**Averaged electromechanical coupling in wurtzite crystals, worked out for GaN**

An acoustic wave in a piezoelectric crystal can carry an electric potential, and this potential scatters electrons. In a wurtzite crystal its strength depends on the direction of the wave. The problems below reduce that dependence to two averages, ⟨e_L²⟩ and ⟨e_T²⟩, and carry them through to a mobility.

Conventions. Axis 3 is the c axis. A wave has wave vector q = q n, where the unit vector n makes the angle θ with axis 3. We write x = cos θ and s = sin θ. Strains carry one index: S₁, S₂, S₃ are the normal strains, and S₄, S₅, S₆ are the engineering shear strains in the planes 23, 13 and 12. The piezoelectric constants e₃₃, e₃₁, e₁₅ give polarization per strain at zero electric field. The stiffnesses C₁₁, C₃₃, C₁₃, C₄₄ also hold at zero field. The permittivity ε holds at constant strain and is taken as equal in all directions. The elementary charge is e₀. Angle brackets ⟨ ⟩ denote an average over all directions n.

**Problem 1. Coupling of a single wave**

A plane wave has displacement u a exp(iq·r), where a is a unit vector. Define its coupling constant e_a as the piezoelectric polarization along n divided by iqu exp(iq·r). Find e_a for the longitudinal wave and for both transverse waves.

Solution. The piezoelectric, elastic and dielectric properties of a wurtzite crystal are unchanged by any rotation about the c axis. We may therefore put n in the 13 plane:

n = (s, 0, x).

The piezoelectric polarization in such a crystal is

P₁ = e₁₅ S₅
P₂ = e₁₅ S₄
P₃ = e₃₁ (S₁ + S₂) + e₃₃ S₃.

For a displacement in the 13 plane, a = (a₁, 0, a₃), the strains divided by iqu exp(iq·r) are

S₁ = s a₁, S₃ = x a₃, S₅ = s a₃ + x a₁,

and the others vanish. The coupling constant is the component of P along n:

e_a = s e₁₅ S₅ + x (e₃₁ S₁ + e₃₃ S₃).

Longitudinal wave, a = n. Here S₁ = s², S₃ = x² and S₅ = 2sx, so

e_L = x [e₃₃ x² + B s²], with B = e₃₁ + 2e₁₅.

Transverse wave in the plane of n and the c axis, a = (−x, 0, s). Here S₁ = −sx, S₃ = sx and S₅ = s² − x², so

e_T = s [D x² + e₁₅ s²], with D = e₃₃ − e₃₁ − e₁₅.

Transverse wave normal to that plane, a = (0, 1, 0). The nonzero strains are S₄ = x and S₆ = s. They produce P₂ alone, which is perpendicular to n. This wave has zero coupling.

**Problem 2. Reading the angular pattern**

Find the couplings for waves along the c axis and in the basal plane. State when e_L or e_T vanishes at an angle between these two directions.

Solution. Along the c axis x = 1 and s = 0, so e_L = e₃₃ and e_T = 0. In the basal plane x = 0 and s = 1, so e_L = 0 and e_T = e₁₅.

Between these directions the prefactors x and s are nonzero, and a zero must come from the square brackets. With tan θ = s/x the conditions are

e_L = 0: tan² θ = −e₃₃/B
e_T = 0: tan² θ = −D/e₁₅.

A longitudinal zero therefore requires e₃₃ and B to have opposite signs. A transverse zero requires D and e₁₅ to have opposite signs.

Reversing the sense of the c axis changes the sign of all three piezoelectric constants together. It leaves e_L² and e_T² unchanged. The relative signs of the constants do matter, because they decide whether the terms in the brackets add or cancel.

**Problem 3. The direction averages**

Calculate ⟨e_L²⟩ and ⟨e_T²⟩.

Solution. The solid angle element is proportional to sin θ dθ, which equals dx up to sign. Both squares are even in x, so the average is an integral over x from 0 to 1 with weight 1. With s² = 1 − x², four integrals are needed:

⟨x⁶⟩ = 1/7
⟨x⁴s²⟩ = 1/5 − 1/7 = 2/35
⟨x²s⁴⟩ = 1/3 − 2/5 + 1/7 = 8/105
⟨s⁶⟩ = 1 − 1 + 3/5 − 1/7 = 16/35.

They can be checked together. Since (x² + s²)³ = 1, the sum 1/7 + 3·(2/35) + 3·(8/105) + 16/35 must equal 1, and it does.

The longitudinal square is

e_L² = e₃₃² x⁶ + 2e₃₃B x⁴s² + B² x²s⁴.

Its average is

**⟨e_L²⟩ = e₃₃²/7 + 4e₃₃B/35 + 8B²/105.**

The transverse square is

e_T² = D² x⁴s² + 2De₁₅ x²s⁴ + e₁₅² s⁶.

Its average is

**⟨e_T²⟩ = 2D²/35 + 16e₁₅D/105 + 16e₁₅²/35.**

The second average belongs to the one transverse wave that couples. It is not divided by two to share it with the uncoupled one.

**Problem 4. From coupling constants to a dimensionless K²**

Show that e²/(εc) is the fractional stiffening of a wave with coupling e and stiffness c. Then find direction-averaged stiffnesses for the two coupled waves and define an averaged K².

Solution. Treat each wave as purely longitudinal or purely transverse. Let S = ∂u/∂r_n be the displacement gradient along n, and let E be the field along n. The stress component that drives the wave is

stress = cS − eE.

Without free charge, the electric displacement along n vanishes for a plane wave:

εE + eS = 0, so E = −eS/ε.

Inserting this field gives

stress = c [1 + e²/(εc)] S.

The fractional stiffening is therefore K² = e²/(εc).

The stiffness c follows from the elastic energy. For strains in the 13 plane, twice the energy density is

C₁₁S₁² + C₃₃S₃² + 2C₁₃S₁S₃ + C₄₄S₅².

Inserting the strains of Problem 1 gives

c_L(θ) = C₁₁s⁴ + C₃₃x⁴ + (2C₁₃ + 4C₄₄) s²x²
c_T(θ) = (C₁₁ + C₃₃ − 2C₁₃) s²x² + C₄₄ (s² − x²)².

The averages needed are ⟨x⁴⟩ = 1/5, ⟨s²x²⟩ = 2/15 and ⟨s⁴⟩ = 8/15. Also, (s² − x²)² = 1 − 4s²x² has the average 7/15. Hence

c̄_L = (8C₁₁ + 3C₃₃ + 4C₁₃ + 8C₄₄)/15
c̄_T = (2C₁₁ + 2C₃₃ − 4C₁₃ + 7C₄₄)/15.

We define the averaged electromechanical coupling as

**K_av² = ⟨e_L²⟩/(ε c̄_L) + ⟨e_T²⟩/(ε c̄_T).**

This definition averages numerators and stiffnesses separately. Problem 8 tests that step.

**Problem 5. The scattering potential**

Find the mean square potential energy that thermal acoustic waves of wave vector q present to an electron. Use classical equipartition, neglect screening by free carriers, and keep the lowest order in K².

Solution. The field of Problem 4 is E = −iq e u/ε for a wave of amplitude u. Since E = −iqφ, the potential amplitude is φ = e u/ε. The electron's potential energy has the amplitude V = −e₀ e u/ε.

The thermal amplitude follows from equipartition. In a crystal of volume Ω, the waves q and −q together have the elastic energy Ω c q²|u|². This energy contains two independent real amplitudes, each with mean energy k_BT/2. Therefore

⟨|u|²⟩_thermal = k_BT/(Ω c q²).

To lowest order in K², the stiffening is left out of c here. The potential then obeys

⟨|V|²⟩_thermal = (e₀² k_BT/(Ω ε q²)) · e²/(εc).

The last factor is the K² of the wave. Adding the coupled waves and averaging over direction, with the averaged stiffnesses in place of c, gives

⟨|V|²⟩ = A/(Ω q²), with A = e₀² k_BT K_av²/ε.

**Problem 6. Relaxation time and mobility**

Find the momentum relaxation time and the mobility set by this potential alone. The electrons are nondegenerate and occupy a parabolic, isotropic band of mass m. Treat the scattering as elastic.

Solution. Consider an electron that goes from k to k′ through the angle χ with |k′| = |k| = k. The transferred wave number satisfies

q² = 2k² (1 − cos χ).

Its direction depends on how the pair k, k′ is oriented in the crystal. Averaged over all orientations at fixed χ, every direction of q is equally likely. This is why the uniform average of Problem 3 enters the orientation-averaged rate. We use that averaged rate for all electrons of the same energy.

The golden rule, weighted by the momentum loss 1 − cos χ, contains the ratio

(1 − cos χ)/q² = 1/(2k²).

The angle has dropped out. The density of final states per volume, without change of spin, is mk/(2π²ħ²). Thus

1/τ = (2π/ħ) · A · (1/(2k²)) · mk/(2π²ħ²) = A m/(2πħ³k).

Inserting A gives

1/τ = e₀² k_BT K_av² m/(2π ε ħ³ k).

Since k grows as the square root of the energy, so does τ. Write τ = τ₀ w^(1/2), where w is the energy divided by k_BT. The Boltzmann equation for this band gives the mobility μ = e₀τ̄/m, where τ̄ is the average of τ with weight w^(3/2) exp(−w):

τ̄ = τ₀ Γ(3)/Γ(5/2) = 8τ₀/(3√π).

With k = √(2mk_BT)/ħ in τ₀, the result is

**μ = 16√(2π) ε ħ² / (3 e₀ K_av² m^(3/2) (k_BT)^(1/2)).**

At fixed material parameters, this mobility falls as T^(−1/2). Doubling all three piezoelectric constants quadruples K_av² and divides μ by four.

**Problem 7. Numbers for GaN**

Evaluate K_av² and the mobility for a model of wurtzite GaN at 300 K.

Solution. The compiled inputs are

- static dielectric constant along c: 10.4 (Ioffe Institute, 300 K)
- C₁₁ = 390 GPa, C₃₃ = 398 GPa, C₄₄ = 105 GPa (Oses 2018, temperature not stated).

The model uses this dielectric constant for every direction and as the constant-strain value. It uses the stiffnesses at the stated temperature as zero-field values. The remaining parameters are assumed:

- e₃₃ = 0.7 C/m², e₃₁ = −0.4 C/m², e₁₅ = −0.3 C/m²
- C₁₃ = 100 GPa
- electron mass m = 0.2 free-electron masses.

The results below therefore belong to the model.

Step 1, combinations: B = −1.0 C/m² and D = 1.4 C/m².

Here e₃₃ and B have opposite signs, and so do D and e₁₅. By Problem 2, the longitudinal coupling vanishes at θ = 39.9 degrees and the transverse coupling at θ = 65.2 degrees.

Step 2, averages:

⟨e_L²⟩ = 0.0662 C²/m⁴
⟨e_T²⟩ = 0.0891 C²/m⁴.

Step 3, stiffnesses: c̄_L = 370 GPa and c̄_T = 127 GPa.

Step 4, coupling:

longitudinal part = 0.00194
transverse part = 0.00760
K_av² = 0.00954.

The transverse wave supplies 79.7 percent of the total. It has both the larger mean square coupling and the smaller stiffness.

Step 5, transport: an electron of energy k_BT has τ₀ = 1.35 ps. The mobility set by piezoelectric scattering alone is

μ = 1.79 × 10⁴ cm²/(V s).

Two variations show what the averaging does.

First, put the c-axis value e₃₃²/(εC₃₃) = 0.0134 in place of K_av². This is larger than the average, and the mobility would come out too low, at 1.28 × 10⁴ cm²/(V s).

Second, reverse the sign of e₁₅ and keep everything else. The cancellation inside both brackets disappears, and K_av² rises to 0.0124. A sign error in one piezoelectric constant thus changes the mobility even though the final formula contains squares.

**Problem 8. Testing the separate averages in GaN**

In a general direction, the elastic energy mixes the longitudinal and transverse displacements. Include this mixing and the angular dependence of the stiffness, and compare with Problem 7.

Solution. Let the displacement in the 13 plane have the longitudinal part u_L and the transverse part u_T. The elastic energy then contains the matrix

M = [[c_L(θ), c_X(θ)], [c_X(θ), c_T(θ)]].

The off-diagonal element follows from the mixed terms of the energy in Problem 4:

c_X(θ) = sx [C₃₃x² − C₁₁s² + (C₁₃ + 2C₄₄)(s² − x²)].

The potential energy of the electron is V = −e₀(e_L u_L + e_T u_T)/ε. For a quadratic energy, equipartition makes the thermal correlations of u_L and u_T equal to k_BT/(Ωq²) times the inverse of M. The factor K² for the direction θ becomes

κ(θ) = [e_L² c_T − 2e_L e_T c_X + e_T² c_L] / [ε (c_L c_T − c_X²)].

For c_X = 0 this reduces to e_L²/(εc_L) + e_T²/(εc_T), the sum over two pure waves.

The angle θ runs from the c axis to the basal plane in the plot of κ(θ) and of the pure-wave sum, with the material constants of the GaN model in Problem 7 held fixed. Both curves rise from the c-axis value 0.0134 to a maximum, then fall to a deep minimum near the transverse zero at 65.2 degrees, while the horizontal line marks K_av². Mixing lowers the maximum but changes the overall pattern little.

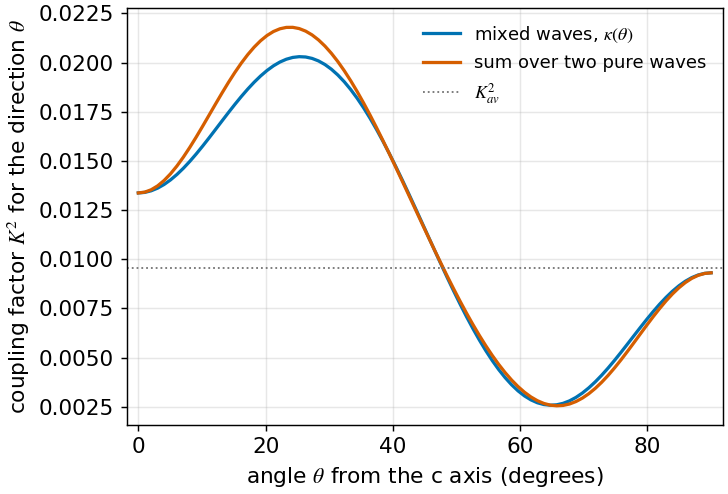

Averaging κ(θ) over direction with the GaN model gives

⟨κ⟩ = 0.00920.

The value K_av² = 0.00954 from separate averages lies 3.7 percent higher. The mobility is inversely proportional to this factor, so the mixed-wave calculation raises it from 1.79 × 10⁴ to 1.86 × 10⁴ cm²/(V s).